A magnet can have a preferred direction because spin-orbit coupling, of strength $\xi$, ties the electrons' spins to their orbitals. Consider a model atom with, on average, one electron shared between two orbitals of equal energy, at a temperature where $k_BT=10$ meV. With the magnetization along $z$, the coupling splits the two levels by $\xi$; with it along $x$, it does nothing, since all other orbitals are left out. What does it cost in free energy to turn the magnetization from $z$ to $x$ at $\xi=50$ meV? Call this cost $K$. The curve shows something else: the change in the average spin-orbit energy, $\Delta E_{SO}$ ($x$ minus $z$), divided by the coupling.

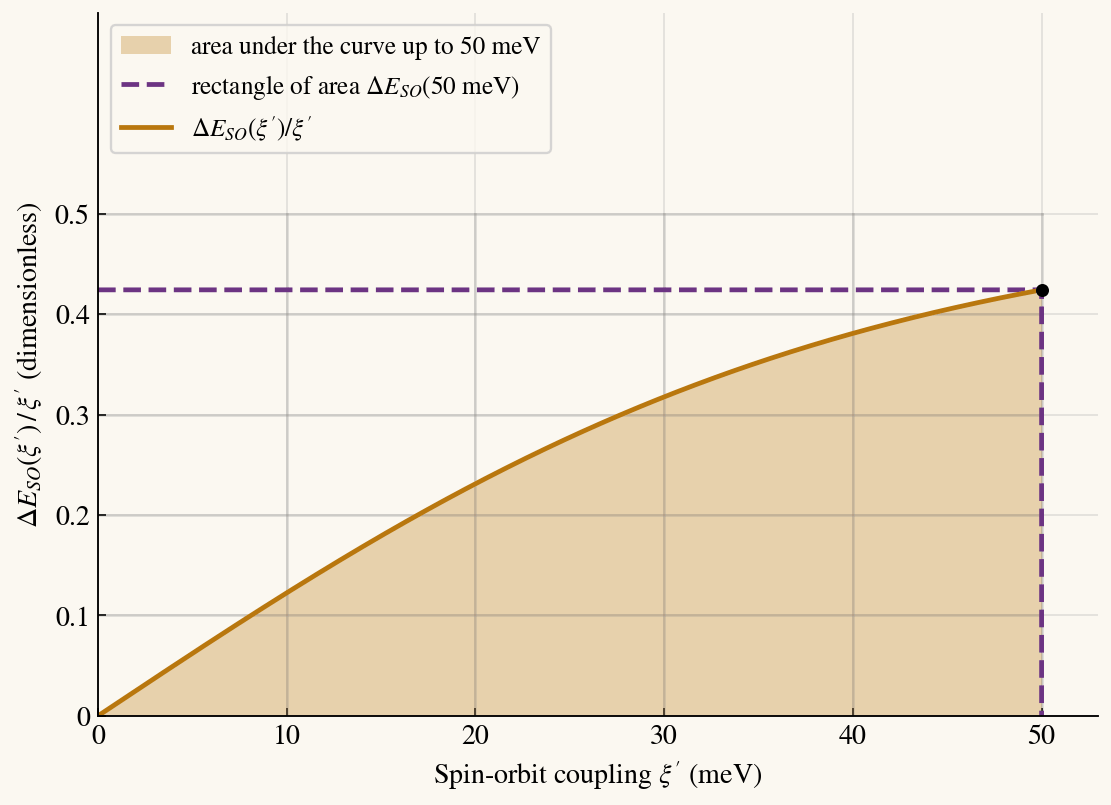

**From curve to cost.** Fix the direction. Nature picks the electron state that minimizes the free energy

$$F(\xi)=\min\,(A+\xi w).$$

Here $\xi w=E_{SO}$ is the average spin-orbit energy, and $A$ is everything else, including minus temperature times entropy. For a given state, neither $A$ nor $w$ depends on $\xi$.

Raise the coupling by a small $h>0$. The old best state is still allowed, so $F(\xi+h)\le F(\xi)+h\,w(\xi)$. Trying the new best state at the old coupling gives $F(\xi)\le F(\xi+h)-h\,w(\xi+h)$. Together:

$$w(\xi+h)\le\frac{F(\xi+h)-F(\xi)}{h}\le w(\xi).$$

As $h\to0$, the outer terms meet, so $F'(\xi)=w=E_{SO}/\xi$. Subtract the two directions. Without coupling, direction costs nothing, so $K(0)=0$ and

$$K(\xi)=\int_0^{\xi}\frac{\Delta E_{SO}(\xi')}{\xi'}\,d\xi'.$$

The cost is the shaded area.

**The test.** One grid square is $10\ \text{meV}\times0.1=1$ meV. In each of the five columns, read the curve's height at the middle, in squares, and add the five readings. That is your estimate of $K$ in meV.

Compare it with a direct calculation from the thermal occupations of the two levels:

$$K=2k_BT\ln\cosh\frac{\xi}{4k_BT}=20\ln\cosh1.25\approx12.7\ \text{meV}.$$

**What the empty corner means.** The dashed rectangle has area $\Delta E_{SO}$ at 50 meV. A straight line from the origin to the black dot would cut it in half; the curve arches above that line, so $K$ is more than half of $\Delta E_{SO}$, but less than all of it.

The unshaded part of the rectangle is a price paid in entropy. Along $z$, the electron favours the lower level, which makes its arrangement less random. Count the squares there, and you have measured temperature times the entropy regained on turning to $x$.